# The Eyring equation for H + H₂: an attempt with one mode too many, and its repair

**My first derivation below is wrong.** It keeps the reaction-coordinate mode in the partition function of the activated complex. I follow it to a wrong rate constant before repairing it.

## Premises and model

I take an elementary reaction of molecularity $m$ between ideal species in thermal equilibrium, with rate $k\prod_i c_i$. The saddle point lies a molar potential energy $V$ above the reactants. Motion along the reaction coordinate $s$ is classical and separable at the dividing surface $s=0$, and every forward crossing counts as reaction.

The partition function per unit volume of a species of mass $M$ and electronic degeneracy $g$ is

$$q=g\left(\frac{2\pi Mk_BT}{h^2}\right)^{3/2}q_{\rm rot}\prod_j\frac{1}{2\sinh(h\nu_j/2k_BT)}.\tag{1}$$

Here $q_{\rm rot}=8\pi^2Ik_BT/h^2$ for a classical linear rigid rotor with moment of inertia $I$, and $q_{\rm rot}=1$ for an atom. The vibrations are harmonic, and their zero-point energy is contained in $q$. At standard concentration $c^\circ$ I define the dimensionless $Q=q/(N_Ac^\circ)$, so that the standard chemical potential is $-RT\ln Q$ plus the molar potential energy.

My example is H + H₂ exchange in the gas at 500 K, with $m=2$ and $m_{\rm H}=1.008$ amu. I label the atoms A + BC and count formation of either AB or AC. No symmetry numbers then appear, and the complex gets a factor 2 for the two equivalent linear saddles A–B–C and A–C–B. Nuclear spin factors cancel.

All the following parameters are assumed, so the rates belong to this model. Frequencies are quoted as wavenumbers.

| Assumed parameter | Value |
|---|---|
| Barrier $V$ | 40 kJ/mol |
| H₂ bond length $r_0$ | 0.75 Å |
| Each bond at the saddle, $r^\ddagger$ | 0.95 Å |
| H₂ stretch $\nu_0$ | 4400 cm⁻¹ |
| Symmetric stretch $\nu_1$ | 2000 cm⁻¹ |
| Doubly degenerate bend $\nu_2$ | 900 cm⁻¹ |
| Modulus $\nu_b$ of the imaginary frequency | 1500 cm⁻¹ |
| $g$ for H, H₂ and the complex | 2, 1, 2 |

The moments of inertia are $I_0=m_{\rm H}r_0^2/2$ and $I^\ddagger=2m_{\rm H}(r^\ddagger)^2$.

## The wrong attempt

A linear triatomic has four internal modes: the symmetric stretch, two bends and the antisymmetric stretch, which is the reaction coordinate. I put all four into (1), using $\nu_b$ for the last. With $q^\ddagger$ denoting the partition function for both saddles with the first three modes alone, I have

$$q_W=q^\ddagger q_b,\qquad q_b=\frac{1}{2\sinh(u/2)},\qquad u=\frac{h\nu_b}{k_BT}.\tag{W1}$$

Equilibrium with the reactants gives the concentration of complexes,

$$c_W=(c^\circ)^{1-m}e^{-\Delta G_W/RT}\prod_i c_i,\qquad \Delta G_W=V-RT\ln\frac{Q_W}{\prod_iQ_i}.\tag{W2}$$

I let them decay with frequency $k_BT/h$:

$$k_W=\frac{k_BT}{h}(c^\circ)^{1-m}e^{-\Delta G_W/RT}.\tag{W3}$$

With $c^\circ=1$ mol/L, my **wrong answer** is $\Delta G_W=65.5$ kJ/mol and $k_W$ = 1.50 × 10⁶ L mol⁻¹ s⁻¹.

## The symptom

The units are right and $c^\circ$ cancels from $k_W$, so neither check detects the slip. Two limits do.

**Planck's constant survives in the classical limit.** I let $h\to0$ at fixed frequencies, so that each vibrational factor tends to $k_BT/h\nu_j$. With the reduced mass $\mu=2m_{\rm H}/3$ of the reactants,

$$k_W\sim\frac{k_BT}{h\nu_b}\,k_{\rm cl},\qquad k_{\rm cl}=2N_A\left(\frac{k_BT}{2\pi\mu}\right)^{3/2}\frac{I^\ddagger}{I_0}\,\frac{\nu_0}{\nu_1\nu_2^2}\,e^{-V/RT}.\tag{2}$$

My rate diverges as $1/h$, although Newton's equations and the classical Boltzmann distribution contain no $h$. Each degree of freedom contributes one factor $1/h$ to a partition function. The nine of my complex cancel the nine of the reactants, and the $1/h$ of the prefactor is left over. I have one degree of freedom too many.

**There can be more reactions than crossings.** I apply the same recipe to two distinct structureless atoms of reduced mass $\mu$, with a barrier top at separation $d$. Their equilibrium inward flux through that sphere is its area, times the one-way mean velocity, times the Boltzmann factor:

$$k_{\rm flux}=N_A\,4\pi d^2\left(\frac{k_BT}{2\pi\mu}\right)^{1/2}e^{-V/RT}.\tag{3}$$

Every reacting pair must cross the sphere, so (3) bounds the classical rate from above. The complex is a diatomic with $I=\mu d^2$ whose single vibration is the reaction coordinate, and (W3) gives $k_W=q_bk_{\rm flux}$. This breaks the bound for $u<2\,\mathrm{arsinh}(1/2)=0.962$, and it diverges when I flatten the barrier at fixed height.

## The faulty line

The fault is in (W1). The factor $q_b$ is the sum $\sum_{n\ge0}e^{-(n+1/2)u}$ over the bound levels of a well, whereas the potential along $s$ has a maximum. Moreover, the prefactor in (W3) already accounts for the motion along $s$, as the flux calculation below shows. I counted that coordinate twice.

## The mended derivation

I take a slab of width $\delta$ at the dividing surface, thin enough that the potential is constant across it. Motion along $s$, with mass $\mu_s$ and momentum $p_s$, has $\delta\,dp_s/h$ states in the interval $dp_s$. With reactant number densities $n_i=N_Ac_i$, the density of complexes in that interval is

$$dn=\frac{q^\ddagger}{\prod_iq_i}\,e^{-V/RT}\Big(\prod_in_i\Big)\,e^{-p_s^2/2\mu_sk_BT}\,\frac{\delta\,dp_s}{h}.$$

Those with $p_s>0$ pass through the slab at the frequency $p_s/(\mu_s\delta)$. The reaction coordinate therefore contributes

$$\int_0^\infty\frac{p_s}{\mu_s\delta}\,e^{-p_s^2/2\mu_sk_BT}\,\frac{\delta\,dp_s}{h}=\frac{k_BT}{h}.\tag{4}$$

Both $\delta$ and $\mu_s$ cancel. The factor $k_BT/h$ is the velocity-weighted sum over the states of $s$, so the partition function that multiplies it must omit $s$:

$$k=N_A^{m-1}\,\frac{k_BT}{h}\,\frac{q^\ddagger}{\prod_iq_i}\,e^{-V/RT}.\tag{5}$$

Substituting $q=N_Ac^\circ Q$ gives the Eyring equation,

$$\boxed{k=\frac{k_BT}{h}(c^\circ)^{1-m}e^{-\Delta G^\ddagger(c^\circ)/RT}},\qquad \Delta G^\ddagger(c^\circ)=V-RT\ln\frac{Q^\ddagger}{\prod_iQ_i}.\tag{6}$$

Since $k=k_W/q_b$, the classical limit is now $k_{\rm cl}$ and the two-atom rate is $k_{\rm flux}$. Both symptoms are gone.

To change the standard state, I note that $Q^\ddagger/\prod_iQ_i$ is proportional to $(c^\circ)^{m-1}$. For ideal gases a standard pressure $p^\circ$ corresponds to the concentration $p^\circ/RT$, so

$$\boxed{\Delta G^\ddagger(c^\circ)=\Delta G^\ddagger(p^\circ)-(m-1)RT\ln\frac{c^\circ RT}{p^\circ}}.\tag{7}$$

When I use $\Delta G^\ddagger(p^\circ)$ in (6), the factor $(c^\circ)^{1-m}$ becomes $(p^\circ/RT)^{1-m}$, and $k$ stays the same. Going from 1 bar to 1 mol/L leaves a unimolecular Gibbs energy of activation unchanged. It lowers a bimolecular one by 7.96 kJ/mol at 298.15 K and by 15.5 kJ/mol at 500 K.

## Size of the error at 500 K

For the model, $u=4.32$ and $q_b=0.117$.

| Quantity | Wrong | Mended |
|---|---|---|
| Gibbs energy of activation at 1 bar, kJ/mol | 81.0 | 72.1 |
| Gibbs energy of activation at 1 mol/L, kJ/mol | 65.5 | 56.6 |
| Rate constant, L mol⁻¹ s⁻¹ | 1.50 × 10⁶ | 1.28 × 10⁷ |

The slip makes the rate too small by a factor of 8.54. In either standard state it raises the Gibbs energy of activation by

$$\Delta G_W-\Delta G^\ddagger=-RT\ln q_b=\tfrac12N_Ah\nu_b+RT\ln(1-e^{-u}),$$

which is 8.92 kJ/mol. A spurious zero-point energy of 8.97 kJ/mol dominates, and the thermal term adds -0.06 kJ/mol. The Arrhenius energy $RT^2\,d\ln k/dT$ comes out too high by $RT(u/2)\coth(u/2)$, or 9.21 kJ/mol.

The sign of the rate error depends on the assumed curvature. At this temperature $q_b=1$ for a barrier wavenumber of 334 cm⁻¹. A flatter barrier makes the wrong rate too large, and a sharper one, like my 1500 cm⁻¹, makes it too small.

The wrong rate $k_W$ falls steadily as the barrier sharpens and crosses the mended rate $k$, which does not depend on $\nu_b$, at 334 cm⁻¹. I plot both against the barrier wavenumber at 500 K, holding $V=40$ kJ/mol and the other parameters fixed. For sharp barriers $k_W$ merges with the third curve, $ke^{-u/2}$, which keeps only the spurious zero-point energy.

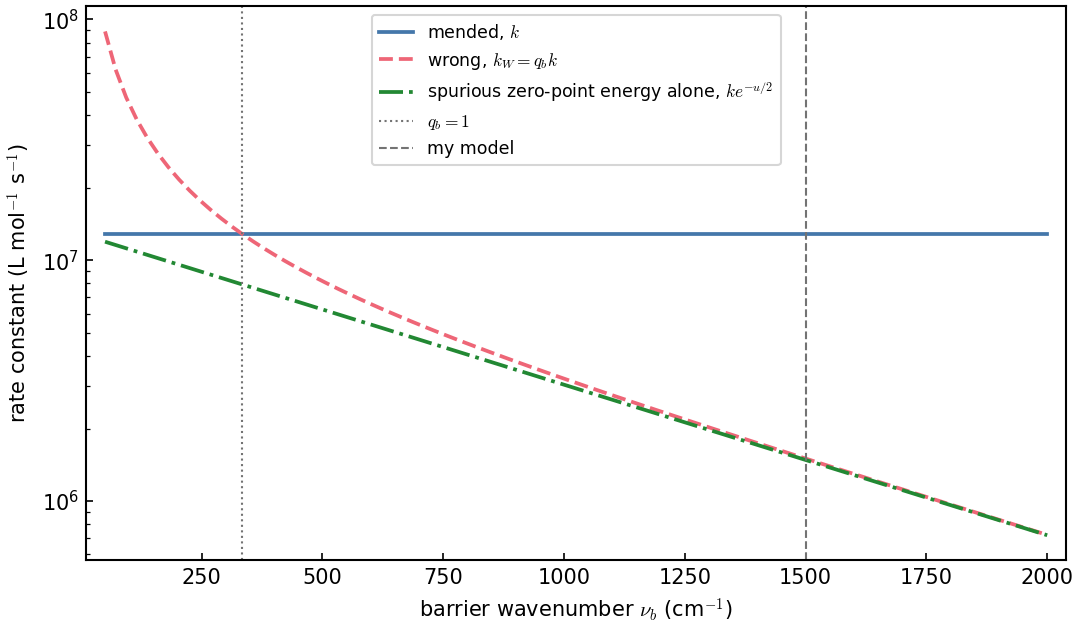

